# Office hours: excess stress on a threading segment

**Student:** A strained film has a dislocation running up through it. The film stress pushes on it, so it should glide and leave a misfit line at the interface. Why is a positive resolved shear stress not enough?

**Lecturer:** Because the misfit line it leaves behind costs energy. The excess stress is what remains of the resolved stress after that cost is paid. We need these premises.

1. Film and substrate are linear elastic and isotropic, with the same shear modulus $G$ and Poisson ratio $\nu$. The substrate is thick and unstrained. The film, of thickness $h$, has a flat free surface and a uniform, equal biaxial elastic strain $\varepsilon$.
2. One undissociated dislocation with Burgers vector of length $b$ threads the film. Its glide plane cuts the interface along the misfit line, which is straight, isolated and much longer than $h$.
3. The core has a radius $r_0\ll h$ and an energy per length that doesn't depend on $h$. The surface energy is taken as unchanged by the slip step.
4. There is no lattice friction, and the segment moves in the direction that lowers the energy.

**Student:** Then start with the stress. Is it just Young's modulus times strain?

**Lecturer:** No, since the film is strained along two axes and free along the third. Let $z$ be the surface normal. Hooke's law with $\sigma_{zz}=0$ reads

$$0=2G\varepsilon_{zz}+\frac{2G\nu}{1-2\nu}\,(2\varepsilon+\varepsilon_{zz}),$$

which gives $\varepsilon_{zz}=-2\nu\varepsilon/(1-\nu)$. The trace of the strain is therefore $2\varepsilon(1-2\nu)/(1-\nu)$, and the in-plane stress is

$$\sigma=2G\varepsilon+\frac{2G\nu}{1-2\nu}\cdot\frac{2\varepsilon(1-2\nu)}{1-\nu}=M\varepsilon,\qquad M=\frac{2G(1+\nu)}{1-\nu}. \tag{1}$$

## The driving term

**Student:** Now multiply by a Schmid factor. But I have seen $\cos\phi$ defined with the normal of the glide plane, and you want the angle between the plane itself and the surface normal.

**Lecturer:** Let us derive the factor, and the definition will settle itself. Take three perpendicular unit vectors: $\mathbf l$ along the misfit line, $\mathbf z$ along the surface normal, and $\mathbf e$ in the interface, perpendicular to $\mathbf l$. The glide plane contains $\mathbf l$ and makes the acute angle $\phi$ with $\mathbf z$. With a suitable choice of the sense of $\mathbf e$, its unit normal is

$$\mathbf n=\cos\phi\,\mathbf e+\sin\phi\,\mathbf z .$$

The film stress is $\sigma(\mathbf e\mathbf e+\mathbf l\mathbf l)$. Since $\mathbf n\cdot\mathbf l=0$, the traction on the glide plane is $\sigma\cos\phi\,\mathbf e$. The stress component along the misfit line drops out.

**Student:** And the Burgers vector?

**Lecturer:** Let $\mathbf b$ be the displacement of the side into which $\mathbf n$ points, relative to the other side. Define $\lambda$ as the angle between $\mathbf b$ and $\mathbf e$, so that $\mathbf b\cdot\mathbf e=b\cos\lambda$. The shear stress resolved along $\mathbf b$ is then

$$\tau=\frac{\sigma\cos\phi\,\mathbf e\cdot\mathbf b}{b}=M\varepsilon\cos\phi\cos\lambda. \tag{2}$$

**Student:** So I get the largest stress from a vertical glide plane, where $\cos\phi=1$.

**Lecturer:** You can't vary $\phi$ and leave $\lambda$ alone. Glide requires $\mathbf b\cdot\mathbf n=0$, hence

$$b\cos\lambda\cos\phi=-b_z\sin\phi .$$

For $\phi=0$ this forces $\cos\lambda=0$, and the resolved stress vanishes.

**Student:** What fixes the sign? A stress that drives one Burgers vector must oppose its negative.

**Lecturer:** Cut the glide plane and hold its faces with the tractions that were there before. The agent holding the $+\mathbf n$ face exerts $-\sigma\cos\phi\,\mathbf e$ per area, and the agent on the other face exerts the opposite. When the faces slip by $\mathbf b$, the agents do the work $-\sigma\cos\phi\,\mathbf e\cdot\mathbf b=-\tau b$ per area against the film stress. The elastic energy thus falls by $\tau b$ per area if $\tau>0$. In a tensile film, $\varepsilon>0$, this selects $\cos\lambda>0$: slip moves the two parts of the film apart in the plane and relieves the tension. In a compressed film, $\varepsilon<0$, it selects $\cos\lambda<0$. The product $\varepsilon\cos\lambda$ is again positive, so the formulas below hold with $\varepsilon$ and $\cos\lambda$ both read as magnitudes.

**Student:** How much area slips when the segment advances?

**Lecturer:** The glide plane crosses the film over a slant length $h/\cos\phi$. If the segment advances by $dx$ along $\mathbf l$ without changing its shape, it sweeps the area $h\,dx/\cos\phi$. This holds for a bowed segment too, because a rigid shift sweeps the same area. The film stress therefore releases

$$\tau b\,\frac{h}{\cos\phi}\,dx=M\varepsilon\,b\,h\cos\lambda\,dx. \tag{3}$$

## The cost of the misfit line

**Student:** Here I expect you to write down a logarithm and tell me to trust it.

**Lecturer:** We can derive it. Let $\beta$ be the angle between $\mathbf b$ and the misfit line. The screw component is $b\cos\beta$ and the edge component is $b\sin\beta$. Close to the line the stresses are those of a Volterra dislocation in an infinite body. In cylindrical coordinates around the line, with $\theta$ measured from the edge component and $s$ the coordinate along the line,

$$\sigma_{rr}=\sigma_{\theta\theta}=-\frac{Gb\sin\beta\,\sin\theta}{2\pi(1-\nu)r},\qquad
\sigma_{r\theta}=\frac{Gb\sin\beta\,\cos\theta}{2\pi(1-\nu)r},$$

$$\sigma_{\theta s}=\frac{Gb\cos\beta}{2\pi r},\qquad \sigma_{ss}=2\nu\sigma_{rr}.$$

The isotropic energy density is

$$w=\frac{1}{4G}\Big[\sigma_{ij}\sigma_{ij}-\frac{\nu}{1+\nu}\,\sigma_{kk}^2\Big].$$

**Student:** Do the edge and screw parts mix?

**Lecturer:** They don't. The screw stress $\sigma_{\theta s}$ enters neither the trace nor a product with an edge component. Inserting the stresses, with $\sigma_{kk}=2(1+\nu)\sigma_{rr}$, gives

$$w=\frac{1}{2G}\Big[(1-2\nu)\sigma_{rr}^2+\sigma_{r\theta}^2+\sigma_{\theta s}^2\Big].$$

Now integrate around a circle. Both $\sin^2\theta$ and $\cos^2\theta$ integrate to $\pi$, so the edge bracket contributes $\pi(1-2\nu)+\pi=2\pi(1-\nu)$. The energy per line length and per radial thickness is

$$\int_0^{2\pi}w\,r\,d\theta=\frac{Gb^2}{4\pi r}\Big[\frac{\sin^2\beta}{1-\nu}+\cos^2\beta\Big]=\frac{A}{r},\qquad
A=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}. \tag{4}$$

**Student:** That is for an infinite body. Your line lies at depth $h$ below a free surface, and the surface changes the field.

**Lecturer:** It does, and scaling tells us what the change can do. Let $E$ be the strain energy per line length outside a tube of radius $r_0$ around the line. This energy is finite: seen from far away, a cut of length proportional to $h$ with slip $b$ acts as a force dipole of strength proportional to $bh$. Its stress falls as $1/r^2$ and its energy density as $1/r^4$.

The depth $h$ is the one length in the half-space problem besides $b$ and $r_0$. The stress is linear in $b$, so $E=Gb^2F(q)$ with $q=h/r_0$. Near the line, the surface adds a bounded stress of order $Gb/h$ to the $1/r$ field. Widening the tube from $r_0$ to $r_0+dr_0$ removes one thin shell, so

$$-\frac{\partial E}{\partial r_0}=\frac{A}{r_0}+O\!\Big(\frac{Gb^2}{h}\Big).$$

Because $E$ depends on $r_0$ through $q$ alone, this becomes

$$\frac{dE}{dq}=\frac{A}{q}+O\!\Big(\frac{Gb^2}{q^2}\Big),\qquad\text{hence}\qquad E=A\ln\frac{h}{r_0}+\text{const}+O\!\Big(\frac{Gb^2r_0}{h}\Big).$$

With $r_0\ll h$ the last term is dropped. The constant doesn't contain $h$.

**Student:** So the surface can shift the constant but not the factor in front of the logarithm. Can you show me one case?

**Lecturer:** Take a pure screw. A screw of opposite sign at height $h$ above the surface makes the surface traction-free. On the vertical cut between the line and the surface the two stresses add, and half the stress times the slip gives

$$\frac{Gb^2}{4\pi}\int_{r_0}^{h}\Big(\frac1r+\frac1{2h-r}\Big)dr=\frac{Gb^2}{4\pi}\ln\frac{2h-r_0}{r_0}.$$

For $r_0\ll h$ this is $A\ln(2h/r_0)$ with $\beta=0$ in $A$. The surface has contributed the constant $A\ln2$.

**Student:** And where does the core go?

**Lecturer:** Into the same constant, by premise 3. We collect the surface constant and the core energy in one dimensionless number $\alpha$, defined by

$$E_{\text{line}}=A\ln\frac{\alpha h}{b}. \tag{5}$$

The number $\alpha$ depends on the core, on $\nu$ and on the orientation of $\mathbf b$, but not on $h$.

## The balance

**Student:** You still have the energy of the threading segment itself. Where is it?

**Lecturer:** It doesn't change. Far from the starting point of the misfit line, an advance by $dx$ shifts the segment and its junction with the misfit line as they are. What is new is a length $dx$ of misfit line. From (3) and (5), the total energy changes by

$$dU=\Big[A\ln\frac{\alpha h}{b}-M\varepsilon\,b\,h\cos\lambda\Big]dx .$$

The net force along $\mathbf l$ is $-dU/dx$.

**Student:** That is a force. You promised a stress.

**Lecturer:** Define $\tau_{\text{exc}}$ as the uniform shear stress that would do the same work on the segment. A shear stress $\tau_{\text{exc}}$ does the work $\tau_{\text{exc}}\,b\,(h/\cos\phi)\,dx$, by the same area count as in (3). Setting this equal to $-dU$ and dividing by $b\,h\,dx/\cos\phi$ gives

$$\tau_{\text{exc}}=\cos\phi\Big[M\varepsilon\cos\lambda-\frac{A}{bh}\ln\frac{\alpha h}{b}\Big],$$

and with $A$ from (4)

$$\boxed{\;\tau_{\text{exc}}=\cos\phi\left[M\varepsilon\cos\lambda-\frac{Gb\,(1-\nu\cos^2\beta)}{4\pi(1-\nu)\,h}\,\ln\frac{\alpha h}{b}\right]\;} \tag{6}$$

**Student:** I see why $\cos\phi$ multiplies the first term, since it belongs to the Schmid factor. Why does it multiply the second? The misfit line doesn't know about the tilt of the plane.

**Lecturer:** Its energy, as written in (5), carries no explicit $\cos\phi$. But we spread the opposing force over the slant length $h/\cos\phi$ of the segment. A longer segment needs a smaller stress to overcome a given force.

**Student:** And the sign gives the direction of motion?

**Lecturer:** Yes. If $\tau_{\text{exc}}>0$, an advance lowers the energy, and the segment lays down misfit line. If $\tau_{\text{exc}}<0$, a retreat lowers it, and existing misfit line is taken up again. At zero the segment is in balance. If you add a friction stress, $\tau_{\text{exc}}$ must exceed it, so $\tau_{\text{exc}}>0$ remains necessary but is no longer sufficient.

**Student:** You put the line exactly at the interface. Why should it not settle somewhere inside the film, where it is nearer the surface and cheaper?

**Lecturer:** Let it lie at depth $y$. Its energy per length, including the release by the film stress, is

$$W(y)=A\ln\frac{\alpha y}{b}-M\varepsilon\,b\cos\lambda\,\min(y,h).$$

Below the interface the second term stays constant and the first grows, so $W$ rises with depth. Just above the interface the slope is $A/h-M\varepsilon\,b\cos\lambda$. If $\tau_{\text{exc}}>0$, then $M\varepsilon\,b\cos\lambda>(A/h)\ln(\alpha h/b)$. For $\ln(\alpha h/b)\ge1$ the slope is therefore negative. Energy falls towards the interface from above and rises below it, so the interface is a local minimum.

**Student:** Then (6) should also contain the critical thickness.

**Lecturer:** Set the bracket to zero and insert $M$ from (1). The shear modulus cancels:

$$h_c=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,\varepsilon\cos\lambda}\,\ln\frac{\alpha h_c}{b}. \tag{7}$$

The opposing term in (6) varies as $\ln(\alpha h/b)/h$, and

$$\frac{d}{dh}\Big[-\frac{\ln(\alpha h/b)}{h}\Big]=\frac{\ln(\alpha h/b)-1}{h^2}.$$

For $\ln(\alpha h/b)>1$ and fixed $\varepsilon$, $\tau_{\text{exc}}$ thus rises with thickness. On this branch it changes sign at most once, from negative to positive.

**Student:** If a thick film has positive excess stress, does it relax until no strain is left?

**Lecturer:** Suppose further misfit lines act on our segment solely by lowering the uniform strain $\varepsilon$. Then $\tau_{\text{exc}}$ reaches zero at

$$\varepsilon_{\text{stop}}=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,h\cos\lambda}\,\ln\frac{\alpha h}{b}, \tag{8}$$

which is positive for $\alpha h>b$. The segment stops while the film is still strained.

## A tensile film on GaAs(001)

**Student:** Let me try a tensile GaAsP film on GaAs(001), 100 nm thick. Which angles do I use?

**Lecturer:** Treat it as a model film with an assumed slip system: glide plane $(111)$ and Burgers vector along $[1\,0\,\bar1]$. The misfit line runs along $[1\,\bar1\,0]$, and $\mathbf e$ along $[1\,1\,0]$. Scalar products of the unit vectors give

$$\cos\phi=\mathbf n\cdot\mathbf e=\sqrt{2/3},\qquad \cos\lambda=\tfrac12,\qquad \cos\beta=\tfrac12 .$$

The other parameters are assumed as well:

| Assumed parameter | Value |
|---|---|
| elastic strain $\varepsilon$ | 0.3 % |
| shear modulus $G$ | 35 GPa |
| Poisson ratio $\nu$ | 0.3 |
| Burgers vector length $b$ | 0.4 nm |
| core parameter $\alpha$ | 4 |

**Student:** From (1), $M$ is 130 GPa. The first term in the bracket of (6), $M\varepsilon\cos\lambda$, is 195 MPa. The line term is 102 MPa. Their difference times $\cos\phi$ gives an excess stress of 76.2 MPa.

**Lecturer:** It is positive, so in this model the segment advances and lays down misfit line. Check it against (7).

**Student:** The critical thickness comes out as 46.3 nm, below the film thickness, which agrees with the sign. And by (8) the segment would stop once the strain had dropped to 0.156 %.

**Lecturer:** Those values belong to the model with its assumed parameters. At that strain the two terms in (6) are equal, and the excess stress is zero.

The driving term $M\varepsilon\cos\lambda$ is compared here with the line term of (6) as the film thickness $h$ varies, with the strain held at its initial 0.3 % and the other assumed parameters unchanged. The driving term stays constant while the line term falls, and they cross at $h_c$ = 46.3 nm. To the left of the crossing the line term is larger and the segment retreats; to the right the driving term is larger and the segment advances.

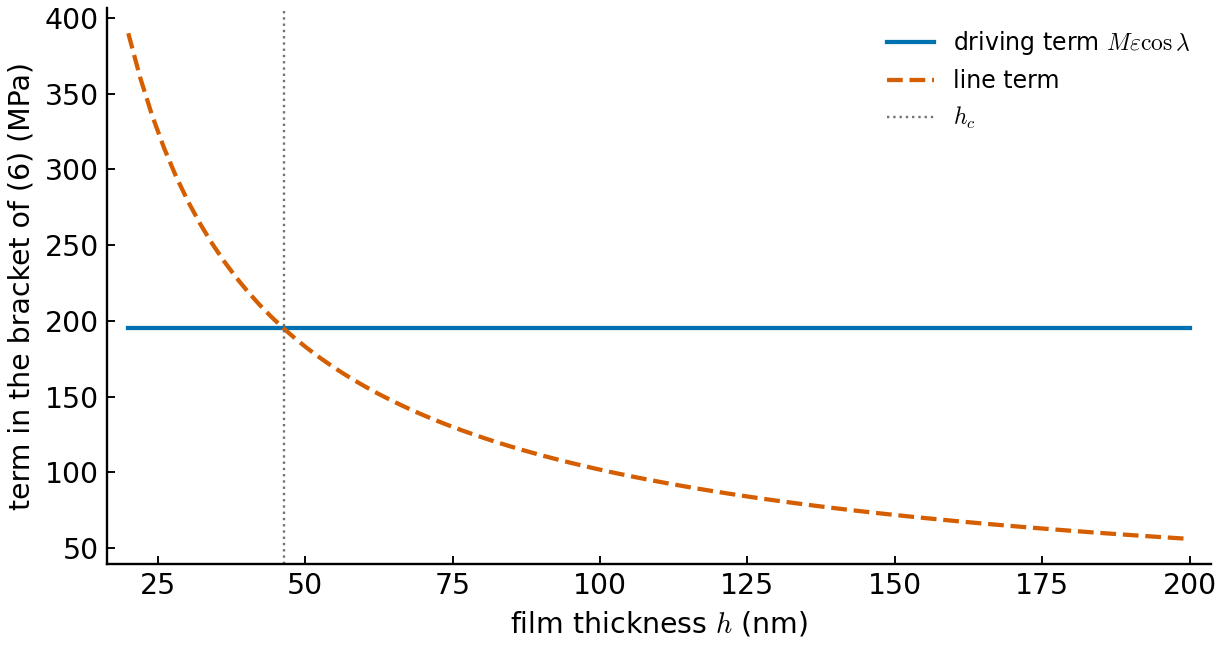

